\noindent Dear colleague,

A single electron-beam scan across the edge of an absorber mark cannot locate that edge without bias to better than
\begin{equation}
\sigma_{\min}=\frac{1}{C}\sqrt{\frac{2\sqrt{\pi}\,s}{n_0}}\quad\text{rms}.
\label{claim}
\end{equation}
Without bias means that the mean estimate is correct at the true edge and follows small displacements of the edge to first order. Here $n_0$ is the mean number of detected electrons per unit scan length on the darker side, far from the edge. The relative step $C>0$ is the difference between the two signal levels divided by the darker level, and $s$ is the standard deviation of the Gaussian blur. With these conventions the inequality holds for every $C>0$. The condition $C\ll1$ enters when I show that the bound can be approached.

\section*{Premises}

\begin{enumerate}
\item The aim point of the beam moves at constant speed $v$ along $x$, perpendicular to a straight edge at $x=\theta$. The axis points from the darker side to the brighter side. Primary electrons arrive as a Poisson process with mean rate $I/e$, where $I$ is the beam current and $e$ the elementary charge.
\item An electron aimed at $x$ lands at $x+\xi$. The displacement $\xi$ is normally distributed with mean zero and standard deviation $s$, independently for each electron.
\item An electron that lands on the darker side is counted with probability $\eta_{\rm d}$, and one that lands on the brighter side with probability $\eta_{\rm b}>\eta_{\rm d}>0$. Each electron gives at most one count, independently of the others, and the count is recorded at the aim coordinate $x$.
\item The edge stays fixed in the beam coordinates, and the electrons leave the mark unchanged. There is no noise beyond that of arrival, landing and detection.
\item The quantities $n_0$, $C$ and $s$ are known, and $\theta$ is to be estimated from the counts recorded in a finite window $W$.
\end{enumerate}

\section*{The mean signal}

Let $\Phi(z)$ be the probability that a standard normal variable is smaller than $z$. An electron aimed at $x$ lands on the brighter side if $\xi>\theta-x$, which has probability $\Phi((x-\theta)/s)$. It is therefore counted with probability
\begin{equation}
\eta_{\rm d}+(\eta_{\rm b}-\eta_{\rm d})\,\Phi\!\left(\frac{x-\theta}{s}\right).
\end{equation}
Independent selection of events from a Poisson process leaves a Poisson process. The counts thus form a Poisson process along $x$, with mean density
\begin{equation}
\lambda_\theta(x)=n_0\left[1+C\,\Phi\!\left(\frac{x-\theta}{s}\right)\right],
\qquad n_0=\frac{\eta_{\rm d}I}{ev},\qquad C=\frac{\eta_{\rm b}}{\eta_{\rm d}}-1 .
\label{density}
\end{equation}
The density lies above $n_0$ everywhere, a fact that I use below.

\section*{The probability of a record}

A record consists of the number $N$ of counts in $W$ and their coordinates $x_1,\dots,x_N$. I list the coordinates in random order, which adds no information about the edge. For a Poisson process the probability density of the record is
\begin{equation}
p_\theta=\frac{e^{-\Lambda_\theta}}{N!}\prod_{i=1}^{N}\lambda_\theta(x_i),
\qquad \Lambda_\theta=\int_W\lambda_\theta(x)\,dx .
\label{likelihood}
\end{equation}
Write $\mathrm{E}_\theta$ for the mean over records when the edge is at $\theta$. For any bounded positive function $f$, the integrals over the $N$ coordinates factorise, and the sum over $N$ is an exponential series:
\begin{equation}
\mathrm{E}_\theta\prod_{i=1}^{N}f(x_i)
=e^{-\Lambda_\theta}\sum_{N=0}^{\infty}\frac{1}{N!}\left(\int_W\lambda_\theta f\,dx\right)^{N}
=\exp\int_W\lambda_\theta\,(f-1)\,dx .
\label{product}
\end{equation}

\section*{Comparing two edge positions}

Place the origin at the true edge, so that $\theta=0$, and compare it with an edge displaced by $\delta>0$. The two hypotheses assign a given record the probability ratio
\begin{equation}
L=\frac{p_\delta}{p_0}
=e^{-(\Lambda_\delta-\Lambda_0)}\prod_{i=1}^{N}\frac{\lambda_\delta(x_i)}{\lambda_0(x_i)} .
\end{equation}
Since $p_\delta$ is normalised, $\mathrm{E}_0L=1$. The mean square of $L$ follows from \eqref{product} with $f=(\lambda_\delta/\lambda_0)^2$:
\begin{align}
\mathrm{E}_0L^2
&=\exp\left[-2(\Lambda_\delta-\Lambda_0)+\int_W\left(\frac{\lambda_\delta^2}{\lambda_0}-\lambda_0\right)dx\right]\nonumber\\
&=\exp\int_W\left(\frac{\lambda_\delta^2}{\lambda_0}-2\lambda_\delta+\lambda_0\right)dx
=e^{D(\delta)},
\label{secondmoment}
\end{align}
where
\begin{equation}
D(\delta)=\int_W\frac{(\lambda_\delta-\lambda_0)^2}{\lambda_0}\,dx .
\label{D}
\end{equation}
The number $D$ measures how well the counts distinguish the two positions.

Now let $T$ be an estimator, that is, a function of the record. Unbiased means unbiased to first order about the true edge: $\mathrm{E}_0T=0$, and $\mathrm{E}_\delta T=\delta+o(\delta)$ as $\delta\to0$. If $T$ has infinite variance at $\theta=0$, the bound holds trivially, so take the variance to be finite. Multiplication by $L$ turns a mean under $p_0$ into a mean under $p_\delta$, hence
\begin{equation}
\mathrm{E}_0\big[T\,(L-1)\big]=\mathrm{E}_\delta T-\mathrm{E}_0T=\delta+o(\delta) .
\label{cov}
\end{equation}
Both $T$ and $L-1$ have zero mean under $p_0$. The Cauchy--Schwarz inequality, together with \eqref{secondmoment}, gives
\begin{equation}
\big[\delta+o(\delta)\big]^2\le \mathrm{Var}_0(T)\,\left(\mathrm{E}_0L^2-1\right)
=\mathrm{Var}_0(T)\,\left(e^{D(\delta)}-1\right).
\label{hcr}
\end{equation}
The mean of an unbiased estimator must follow a small displacement of the edge to first order. It can do so only through differences between the two distributions of records, and these are limited by $D$.

\section*{Bounding the distinguishability}

Because $\lambda_0\ge n_0$, replacing the denominator in \eqref{D} by $n_0$ cannot decrease the integral. Extending the window to the whole line cannot decrease it either. Therefore
\begin{equation}
D(\delta)\le n_0C^2\int_{-\infty}^{\infty}
\left[\Phi\!\left(\frac{x-\delta}{s}\right)-\Phi\!\left(\frac{x}{s}\right)\right]^2dx .
\label{Dbound}
\end{equation}
The derivative of $\Phi(x/s)$ with respect to $x$ is the blur profile
\begin{equation}
g(x)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-x^2/(2s^2)} .
\end{equation}
The bracket in \eqref{Dbound} is thus $-\int_0^\delta g(x-t)\,dt$. A second use of the Cauchy--Schwarz inequality, this time for the integral over $t$, gives
\begin{equation}
\left[\int_0^\delta g(x-t)\,dt\right]^2\le\delta\int_0^\delta g(x-t)^2\,dt .
\end{equation}
Integrate over $x$ and exchange the order of integration, which is permitted because the integrand is positive. The integral of $g(x-t)^2$ over all $x$ does not depend on $t$, so the right-hand side becomes $\delta^2\int g^2\,dx$. The remaining integral is Gaussian:
\begin{equation}
\int_{-\infty}^{\infty}g(x)^2\,dx
=\frac{1}{2\pi s^2}\int_{-\infty}^{\infty}e^{-x^2/s^2}\,dx
=\frac{\sqrt{\pi}\,s}{2\pi s^2}
=\frac{1}{2\sqrt{\pi}\,s} .
\label{gsquared}
\end{equation}
Collecting the factors, we have
\begin{equation}
D(\delta)\le\kappa\,\delta^2,\qquad
\kappa=\frac{n_0C^2}{2\sqrt{\pi}\,s} .
\label{kappa}
\end{equation}

\section*{The bound}

Inserting \eqref{kappa} into \eqref{hcr} gives, for every sufficiently small $\delta>0$,
\begin{equation}
\mathrm{Var}_0(T)\ge\frac{\big[\delta+o(\delta)\big]^2}{e^{\kappa\delta^2}-1} .
\end{equation}
As $\delta\to0$, the denominator approaches $\kappa\delta^2$ and the right-hand side tends to $1/\kappa$. Hence
\begin{equation}
\mathrm{Var}_0(T)\ge\frac{2\sqrt{\pi}\,s}{n_0C^2} .
\label{result}
\end{equation}
For an unbiased estimator the variance is the mean square error, and the square root of \eqref{result} is the bound \eqref{claim}.

The premise that $n_0$, $C$ and $s$ are known can be dropped without weakening the bound. An estimator that is unbiased whatever their values is in particular unbiased at their true values, and \eqref{result} applies to it there.

The bound can also be read as a count. Let $N_{\rm b}=2\sqrt{\pi}\,s\,n_0$ be the mean number of electrons detected on the darker side over a length $2\sqrt{\pi}\,s$. Then
\begin{equation}
\sigma_{\min}=\frac{2\sqrt{\pi}\,s}{C\sqrt{N_{\rm b}}} .
\end{equation}
At fixed $n_0$ and $C$, halving the blur lowers the bound by a factor $\sqrt2$. At fixed $n_0$ and $s$, doubling the contrast lowers it by a factor 2.

\section*{Low contrast: the bound can be approached}

You may ask whether a cleverer argument could raise the bound. If the estimator need only be unbiased to first order about the true edge, then in a wide window it could raise the bound \eqref{claim} by at most a factor $\sqrt{1+C/2}$, which tends to 1 as $C\to0$. An explicit filter shows this. Weight each count by the blur profile centred on a reference point, which I place at $x=0$, and form
\begin{equation}
T_{\rm f}=-\frac{2\sqrt{\pi}\,s}{n_0C}
\left[\sum_i g(x_i)-n_0\left(1+\frac{C}{2}\right)\right].
\label{filter}
\end{equation}
I evaluate it in the limit of a wide window, in which the Gaussian weight makes all the integrals converge.

The mean and variance of the sum follow from \eqref{product} with $f=e^{qg}$, which gives
\begin{equation}
\ln\mathrm{E}_\theta\, e^{q\sum_i g(x_i)}=\int\lambda_\theta\left(e^{qg}-1\right)dx .
\end{equation}
The first and second derivatives at $q=0$ are the mean $\int\lambda_\theta g\,dx$ and the variance $\int\lambda_\theta g^2\,dx$.

For the mean we need $\int g(x)\,\Phi((x-\theta)/s)\,dx$. This is the probability that $Y<X-\theta$ for two independent normal variables $X$ and $Y$, each with mean zero and standard deviation $s$. Their difference $Y-X$ has variance $2s^2$, so the probability is
\begin{equation}
\Phi\!\left(-\frac{\theta}{\sqrt2\,s}\right)
=\frac12\left[1-\mathrm{erf}\!\left(\frac{\theta}{2s}\right)\right].
\end{equation}
The constant terms cancel in \eqref{filter}, which leaves
\begin{equation}
\mathrm{E}_\theta T_{\rm f}=\sqrt{\pi}\,s\;\mathrm{erf}\!\left(\frac{\theta}{2s}\right)
=\theta+O(\theta^3) .
\label{filtermean}
\end{equation}
With its reference point at the true edge, the filter is thus unbiased to first order, as the bound requires.

For the variance with the edge at the reference point, note that $g^2$ is even and $\Phi(x/s)-\frac12$ is odd. The factor $\Phi$ can therefore be replaced by $\frac12$ under the integral, and
\begin{equation}
\mathrm{Var}_0(T_{\rm f})
=\frac{4\pi s^2}{n_0^2C^2}\;n_0\left(1+\frac C2\right)\frac{1}{2\sqrt{\pi}\,s}
=\left(1+\frac C2\right)\frac{2\sqrt{\pi}\,s}{n_0C^2} .
\label{filtervar}
\end{equation}
For estimators unbiased to first order, the smallest attainable variance in a wide window thus lies between $1/\kappa$ and $(1+C/2)/\kappa$. The ratio of the two limits tends to 1 as $C\to0$, so the numerical factor $2\sqrt{\pi}$ cannot be increased in the low-contrast limit.

The choice of the darker level matters at finite contrast. Suppose that you insert the brighter level $n_1=n_0(1+C)$ and the step relative to it, $C_1=C/(1+C)$. You then obtain
\begin{equation}
\frac{2\sqrt{\pi}\,s}{n_1C_1^2}=(1+C)\,\frac{2\sqrt{\pi}\,s}{n_0C^2},
\label{bright}
\end{equation}
which exceeds the variance \eqref{filtervar} of the filter. The expression with brighter-side quantities is therefore not a lower bound for this class of estimators, although it has the same leading term for $C\ll1$.

\section*{Repeated scans}

Suppose that you make $M$ independent scans, all with the same edge coordinate $\theta$. The probability ratio of the whole data set is the product of the $M$ single-scan ratios. Its mean square is $e^{MD(\delta)}$, so $\kappa$ is replaced by $M\kappa$:
\begin{equation}
\sigma_M\ge\frac1C\sqrt{\frac{2\sqrt{\pi}\,s}{M\,n_0}} .
\label{scans}
\end{equation}
The average of $M$ filter outputs has its variance reduced by the same factor $M$. Since $n_0$ is proportional to $I/v$, the bound depends on current, speed and repetition through $MI/v$, the total charge delivered per unit length. Under the stated premises, one slow scan and many fast scans with the same total charge per unit length have the same bound.

\section*{Illustration: a tantalum-based absorber mark}

Consider a model of a tantalum-based absorber mark on an EUV mask, scanned with a beam current of 1~nA at a speed of 10~mm/s. I assume a blur of standard deviation $s=$~10~nm. I also assume that an electron is counted with probability 0.20 when it lands on the multilayer beside the mark and 0.22 when it lands on the absorber. These are parameters of the model, not measured properties of the materials.

From \eqref{density}, the darker side yields $n_0=$~125~detected electrons per nanometre, and the relative step is $C=$~0.10. For one scan, the bound \eqref{claim} is 5.33~nm rms. For 400 scans, \eqref{scans} lowers it to 0.266~nm rms. The averaged filter, with its reference point at the edge, has a standard deviation of 0.273~nm. In this model, the smallest rms error attainable with 400 wide scans by an estimator unbiased to first order therefore lies between 0.266~nm and 0.273~nm.

The relative step $C$ is varied in the figure, with $n_0=$~125~detected electrons per nanometre, $s=$~10~nm and 400~scans held fixed; the curves show the bound \eqref{scans}, the standard deviation of the averaged filter with its reference point at the edge, and the square root of the brighter-side expression \eqref{bright} divided by $M$. All three fall as $C$ grows and nearly coincide at low contrast. Towards high contrast the filter separates from the bound, and the brighter-side expression lies above both.

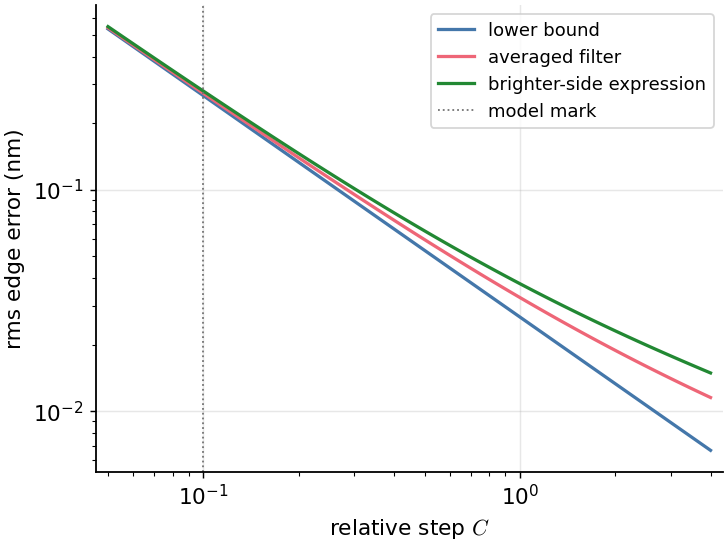

